# Equivalent oxide stress time of a decaying voltage pulse

A pulse $V_0e^{-t/\tau}$ consumes the same oxide life as a constant voltage $V_0$ applied for a time $\tau/n$, provided that the breakdown time follows $BV^{-n}$ and damage adds linearly. The exponent $n$ also sets the scales at which a cutoff or a rounded peak changes this result.

## Premises and model

1. $V(t)\ge 0$ is the magnitude of the voltage across the oxide. It keeps one polarity, and its peak value is $V_0$.
2. At constant voltage the breakdown time is $t_{BD}(V)=BV^{-n}$. Thickness, area and temperature are fixed, and $B$ and $n>0$ are constant over the voltages of the pulse.
3. An interval $dt$ consumes the fraction $dt/t_{BD}(V)$ of the life, whatever stress came before, and nothing recovers. The accumulated fraction $D$ starts at zero, and the oxide breaks down at $D=1$.

The equivalent stress time $t_{eq}$ is the time at constant $V_0$ that gives the same $D$ as the pulse:

$$D=\int\frac{dt}{t_{BD}(V(t))}=\frac{t_{eq}}{t_{BD}(V_0)},\qquad t_{eq}=\int\left(\frac{V(t)}{V_0}\right)^n dt. \tag{1}$$

A value $D>1$ means that breakdown occurs before the pulse ends.

The example is a model silicon dioxide gate of thickness $d$ = 2 nm under a pulse with decay time $\tau$ = 10 ns and peak $V_0$ = 5 V. Its peak field $V_0/d$ is 2.50 V/nm. We assume an exponent $n$ = 40 and an assumed life $t_{ref}$ = 1 s at an assumed reference voltage $V_{ref}$ = 3 V, so that $B=t_{ref}V_{ref}^n$. The numbers that follow belong to this model and are not measured properties of silicon dioxide.

## Dimensional analysis and the basic result

The constant $B$ has the dimension of time multiplied by voltage to the power $n$. The three quantities $B$, $V_0$ and $\tau$ contain two dimensions, so they form one independent dimensionless group, $\tau V_0^n/B=\tau/t_{BD}(V_0)$. By premise 3, $D$ is proportional to $1/B$. Therefore

$$D=g(n)\,\frac{\tau}{t_{BD}(V_0)},\qquad t_{eq}=g(n)\,\tau,$$

with a function $g$ that dimensions leave open. The equivalent time is thus independent of both $B$ and the amplitude. Thickness, area and temperature can affect it through $n$, but their effect on $B$ cancels.

Inserting $V=V_0e^{-t/\tau}$ for $t\ge0$ in Eq. (1) fixes $g=1/n$:

$$\boxed{t_{eq}=\int_0^\infty e^{-nt/\tau}\,dt=\frac{\tau}{n}},\qquad D_\infty=\frac{\tau V_0^n}{nB}. \tag{2}$$

Here $D_\infty$ is the damage of the complete pulse. The damage rate decays $n$ times faster than the voltage: it drops by a factor $e$ while the voltage loses the fraction $1-e^{-1/n}$, which is 2.47 % in the model.

For the model gate, $t_{eq}$ = 0.250 ns and $t_{BD}(V_0)$ = 1.34 ns, so one pulse gives $D_\infty$ = 0.187. The gate survives 5 separate pulses and fails during the next. A rectangle of height $V_0$ and width $\tau$ would give $n$ times the damage, 7.48, and would break the gate in a single pulse.

## Exponent: small and large n

Equation (2) holds for every $n>0$ without correction. The regimes of $n$ appear when the pulse is compared with the rectangle of width $\tau$. Setting $D_\infty=1$ gives the critical peak voltage $V_c$, while the rectangle reaches $D=1$ at $V_\tau=(B/\tau)^{1/n}$:

$$V_c=\left(\frac{nB}{\tau}\right)^{1/n}=n^{1/n}\,V_\tau. \tag{3}$$

**Small exponent.** For $n<1$ the damage rate decays more slowly than the voltage, and $t_{eq}>\tau$. The pulse is then more harmful than the rectangle, and $V_c/V_\tau$ tends to zero as $n\to0$.

**Large exponent.** Expanding $n^{1/n}=\exp(\ln n/n)$ gives

$$\frac{V_c}{V_\tau}=1+\frac{\ln n}{n}+O\!\left(\frac{\ln^2 n}{n^2}\right).$$

A large saving in stress time therefore buys a small gain in voltage.

**Crossover.** The two waveforms are equally harmful at $n=1$. The derivative of $\ln n/n$ is $(1-\ln n)/n^2$, so the voltage ratio peaks at $n=e$, where it is 1.44.

In the model, $V_\tau$ = 4.75 V and $V_c$ = 5.21 V. The gain is 9.66 %, of which the leading correction supplies 9.22 percentage points.

## Amplitude: survival and early breakdown

Equations (2) and (3) combine to $D_\infty=(V_0/V_c)^n$, so the amplitude crossover lies at $V_0=V_c$. Below it the gate survives, and the number of pulses needed for breakdown scales as $\tau^{-1}V_0^{-n}$. In the model, raising the peak by 1 % raises the damage by 48.9 %. Making the decay ten times longer lowers $V_c$ by 5.59 %.

Above $V_c$ the running damage $D_\infty(1-e^{-nt/\tau})$ reaches one at the time

$$t_f=-\frac{\tau}{n}\ln\left(1-\frac{1}{D_\infty}\right). \tag{4}$$

**Just above threshold.** Write the logarithm as $\ln(D_\infty-1)-\ln D_\infty$ and expand the second term:

$$t_f\simeq\frac{\tau}{n}\left[\ln\frac{1}{D_\infty-1}+(D_\infty-1)\right].$$

The breakdown time diverges logarithmically as $V_0$ approaches $V_c$ from above.

**Far above threshold.** Expanding Eq. (4) in $1/D_\infty$ and using $\tau/(nD_\infty)=t_{BD}(V_0)$ gives

$$t_f=t_{BD}(V_0)\left[1+\frac{1}{2D_\infty}+O(D_\infty^{-2})\right].$$

The decay time drops out of the leading term, because the oxide fails while the voltage is still near its peak. For a peak of 5.5 V the model gives $D_\infty$ = 8.46 and $t_f$ = 31.4 ps, against 29.5 ps at constant voltage.

## Duration: a pulse that is cut off

Let an ideal switch remove the voltage at time $T$. With $x=nT/\tau$, Eq. (1) becomes

$$t_{eq}=\frac{\tau}{n}\left(1-e^{-x}\right). \tag{5}$$

**Short pulse, $x\ll1$.** Expanding the exponential gives $t_{eq}=T[1-x/2+O(x^2)]$. The pulse acts as a rectangle of width $T$, with a first correction from the droop.

**Long pulse, $x\gg1$.** The equivalent time approaches $\tau/n$ and falls short of it by the fraction $e^{-x}$.

**Crossover.** The asymptotes $T$ and $\tau/n$ meet at $T=\tau/n$, where 63.2 % of the full damage is already done. To halve the damage, the switch must act at $(\tau/n)\ln2$, which is 173 ps in the model.

Equation (5) also shows which voltages matter. The fraction $f$ of the damage is complete at the time $-(\tau/n)\ln(1-f)$, when the voltage has fallen to $V_1=V_0(1-f)^{1/n}$. For $f$ = 99 % these are 1.15 ns and 4.46 V.

Premise 2 can therefore be weakened. Suppose that the power law holds between $V_1$ and $V_0$, and that below $V_1$ the life is at least $BV^{-n}$. The tail then contributes between zero and its power-law value, so for the complete pulse

$$\frac{\tau}{n}\left[1-\left(\frac{V_1}{V_0}\right)^n\right]\le t_{eq}\le\frac{\tau}{n}.$$

## Rise time: sharp and rounded peaks

### A linear ramp

Let the voltage rise as $V_0t/t_r$ for a time $t_r$ and then decay exponentially from $V_0$. The two parts of Eq. (1) add:

$$t_{eq}=\frac{t_r}{n+1}+\frac{\tau}{n}. \tag{6}$$

For a fast ramp the first term is the correction to the second, and for a slow ramp their roles reverse. They are equal at $t_r=(n+1)\tau/n$, or 10.2 ns in the model.

### A rounded peak

Now take a smooth pulse with rise constant $\tau_r$:

$$V=Ae^{-t/\tau}\left(1-e^{-t/\tau_r}\right),\qquad \varepsilon=\frac{\tau_r}{\tau},\qquad s=n\varepsilon.$$

With $u=e^{-t/\tau_r}$ the voltage is $Au^\varepsilon(1-u)$. It peaks at $u=\varepsilon/(1+\varepsilon)$, that is, at $t_p=\tau_r\ln(1+1/\varepsilon)$. We choose $A$ to keep the peak at $V_0$:

$$V_0=A\,\frac{\varepsilon^\varepsilon}{(1+\varepsilon)^{1+\varepsilon}}.$$

Since $dt=-\tau_r\,du/u$, the damage integral is Euler's beta integral,

$$\int_0^\infty V^n dt=A^n\tau_r\int_0^1u^{s-1}(1-u)^n du=A^n\tau_r\frac{\Gamma(s)\Gamma(n+1)}{\Gamma(n+1+s)},$$

where $\Gamma$ is the gamma function. Divide by $V_0^n$ and use $\tau_r=s\tau/n$ and $s\Gamma(s)=\Gamma(1+s)$. The result is

$$t_{eq}=G\,\frac{\tau}{n},\qquad G=\frac{\Gamma(1+s)\Gamma(n+1)}{\Gamma(n+1+s)}\,\frac{(1+\varepsilon)^{n+s}}{\varepsilon^{s}}. \tag{7}$$

**Fast rise, $s\to0$ at fixed $n$.** Let $\psi$ be the derivative of $\ln\Gamma$, and define $H_n=\psi(n+1)-\psi(1)$. To first order, the logarithm of the gamma-function ratio is $-sH_n$, and $(n+s)\ln(1+\varepsilon)$ is $s$. Hence

$$\ln G=s\left(1-H_n+\ln\frac1\varepsilon\right)+O(s^2). \tag{8}$$

Thus $G\to1$ and Eq. (2) is recovered, but the correction carries both a factor $n$ and a logarithm.

**Slow rise, $s\gg1$ and $n\gg1$.** Apply Stirling's series, $\Gamma(1+z)\simeq\sqrt{2\pi z}\,(z/e)^z[1+1/(12z)]$, to the three gamma functions. The powers cancel against the last factor of Eq. (7), leaving

$$G\simeq\sqrt{\frac{2\pi s}{1+\varepsilon}}\left[1+\frac1{12}\left(\frac1s+\frac1n-\frac1{n+s}\right)\right]. \tag{9}$$

The leading term gives $t_{eq}\simeq\sqrt{2\pi\tau\tau_r/[n(1+\varepsilon)]}$, which scales as $n^{-1/2}$ in place of $n^{-1}$. The change follows from the shape of the peak. Near $t_p$,

$$\ln\frac{V}{V_0}\simeq-\frac{(1+\varepsilon)(t-t_p)^2}{2\tau\tau_r},$$

so $(V/V_0)^n$ is a Gaussian whose width scales as $n^{-1/2}$. At a sharp peak the logarithm falls linearly, and the width scales as $n^{-1}$.

**Crossover.** The leading term of Eq. (9) equals one at $\tau_r=\tau/(2\pi n-1)$, which is 39.9 ps in the model. There Eq. (7) already gives $G$ = 1.46. At a fixed peak of 5 V, Eq. (7) gives the following values.

| $\tau_r$ (ps) | $s$ | $G$ | $t_{eq}$ (ns) | $D$ |
|---|---|---|---|---|
| 10 | 0.0400 | 1.16 | 0.289 | 0.217 |
| 100 | 0.400 | 1.90 | 0.475 | 0.355 |
| 1000 | 4 | 4.88 | 1.22 | 0.913 |

Equation (8) gives $G$ = 1.16 for the first row, and Eq. (9) gives 4.88 for the last. The pulse in the middle row peaks at 0.462 ns. A linear ramp with that same time to peak multiplies $\tau/n$ by 1.05, against 1.90 for the rounded pulse. Peak voltage, time to peak and decay constant are therefore not enough to fix the damage: the shape of the peak also enters.

The factor $G$ of Eq. (7) is plotted against the rise constant $\tau_r$ for $n$ = 40 and $\tau$ = 10 ns, together with its fast-rise limit $G=1$ and the leading term of Eq. (9). The exact curve passes smoothly from one limit to the other and lies above both where they cross, at 39.9 ps. The upper horizontal line marks $G$ = 5.35, beyond which a single rounded pulse with a peak of 5 V breaks the model gate.

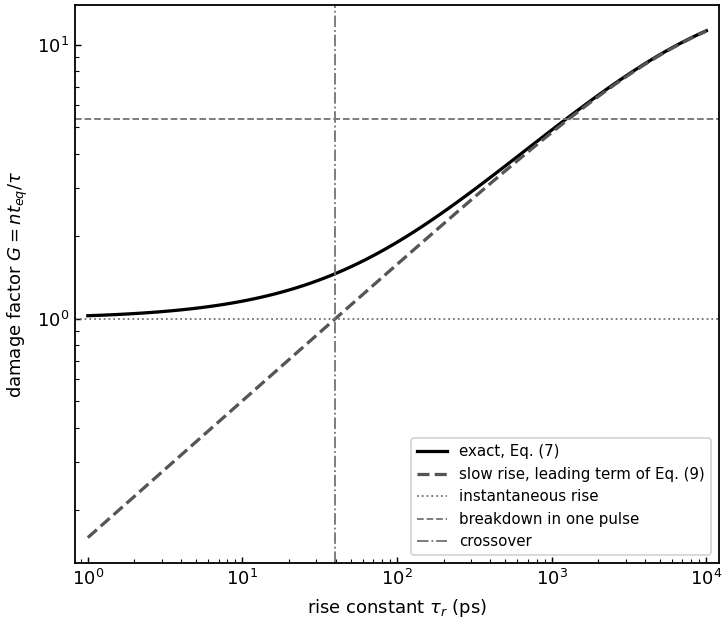

## Baseline: decay toward a supply voltage

Let a pulse with an instantaneous rise relax to a steady voltage $V_b<V_0$, so that $V=V_b+(V_0-V_b)e^{-t/\tau}$. Define $v=V/V_0$, $b=V_b/V_0$ and the relative overshoot $\delta=1-b$. The baseline consumes life at a constant rate, so we subtract that rate and count the excess equivalent time $t_{ex}$.

Using $dv/dt=-(v-b)/\tau$, and taking an integer $n\ge2$ so that the quotient below is a polynomial, we find

$$t_{ex}=\int_0^\infty(v^n-b^n)\,dt=\tau\int_b^1\frac{v^n-b^n}{v-b}\,dv=\tau\sum_{k=1}^{n}\frac{b^{n-k}-b^n}{k}. \tag{10}$$

**Low baseline, $b\ll1$.** The terms $k=n$ and $k=n-1$ give

$$t_{ex}=\frac{\tau}{n}\left[1+\frac{n}{n-1}\,b+O(b^2)\right].$$

**Large $n$ at fixed $b$, so that $n\delta\gg1$.** Put $j=n-k$ and expand $1/k\simeq1/n+j/n^2$. The $b^n$ terms vanish exponentially with $n$. The sums $\sum_{j\ge0} b^j=1/\delta$ and $\sum_{j\ge0} jb^j=b/\delta^2$ then give

$$t_{ex}\simeq\frac{\tau}{n\delta}\left[1+\frac{b}{n\delta}\right]. \tag{11}$$

The leading term is Eq. (2) with $\tau$ replaced by $\tau/\delta$, the inverse of the initial logarithmic decay rate of the voltage.

**Small overshoot, $n\delta\ll1$.** To second order in $\delta$, term $k$ of the sum in Eq. (10) is $\delta+(k-2n+1)\delta^2/2$. Summing over $k$ gives

$$t_{ex}\simeq n\delta\,\tau\left[1-\frac34(n-1)\delta\right].$$

**Crossover.** The leading terms $n\delta\tau$ and $\tau/(n\delta)$ meet at $\delta=1/n$, which is an overshoot of $V_b/(n-1)$ above the baseline.

For a supply of 1 V this overshoot is 25.6 mV. The model pulse, peaking at 5 V, lies on the large-overshoot side. Equation (10) gives $t_{ex}$ = 314.5 ps and Eq. (11) gives 314.5 ps, against 250 ps for a decay to zero.

## The regimes side by side

Each row changes one feature of the ideal pulse under premises 1 to 3. The regime columns give the leading equivalent time, which in the last row is the excess over the baseline. In the last two rows, the large regime and the crossover are derived for $n\gg1$.

| Parameter | Small regime | Large regime | Crossover | Model value |
|---|---|---|---|---|
| Duration $T$ | $T$ | $\tau/n$ | $\tau/n$ | 0.250 ns |
| Linear rise $t_r$ | $\tau/n$ | $t_r/(n+1)$ | $(n+1)\tau/n$ | 10.2 ns |
| Rounded rise $\tau_r$ | $\tau/n$ | $\sqrt{2\pi\tau\tau_r/[n(1+\varepsilon)]}$ | $\tau/(2\pi n-1)$ | 39.9 ps |
| Overshoot $\delta$ | $n\delta\tau$ | $\tau/(n\delta)$ | $1/n$ | 2.50 % |

None of these crossovers contains $B$. The waveform and the exponent fix the equivalent time, and the constant-voltage life at the peak, $t_{BD}(V_0)$, converts that time into the fraction of oxide life consumed.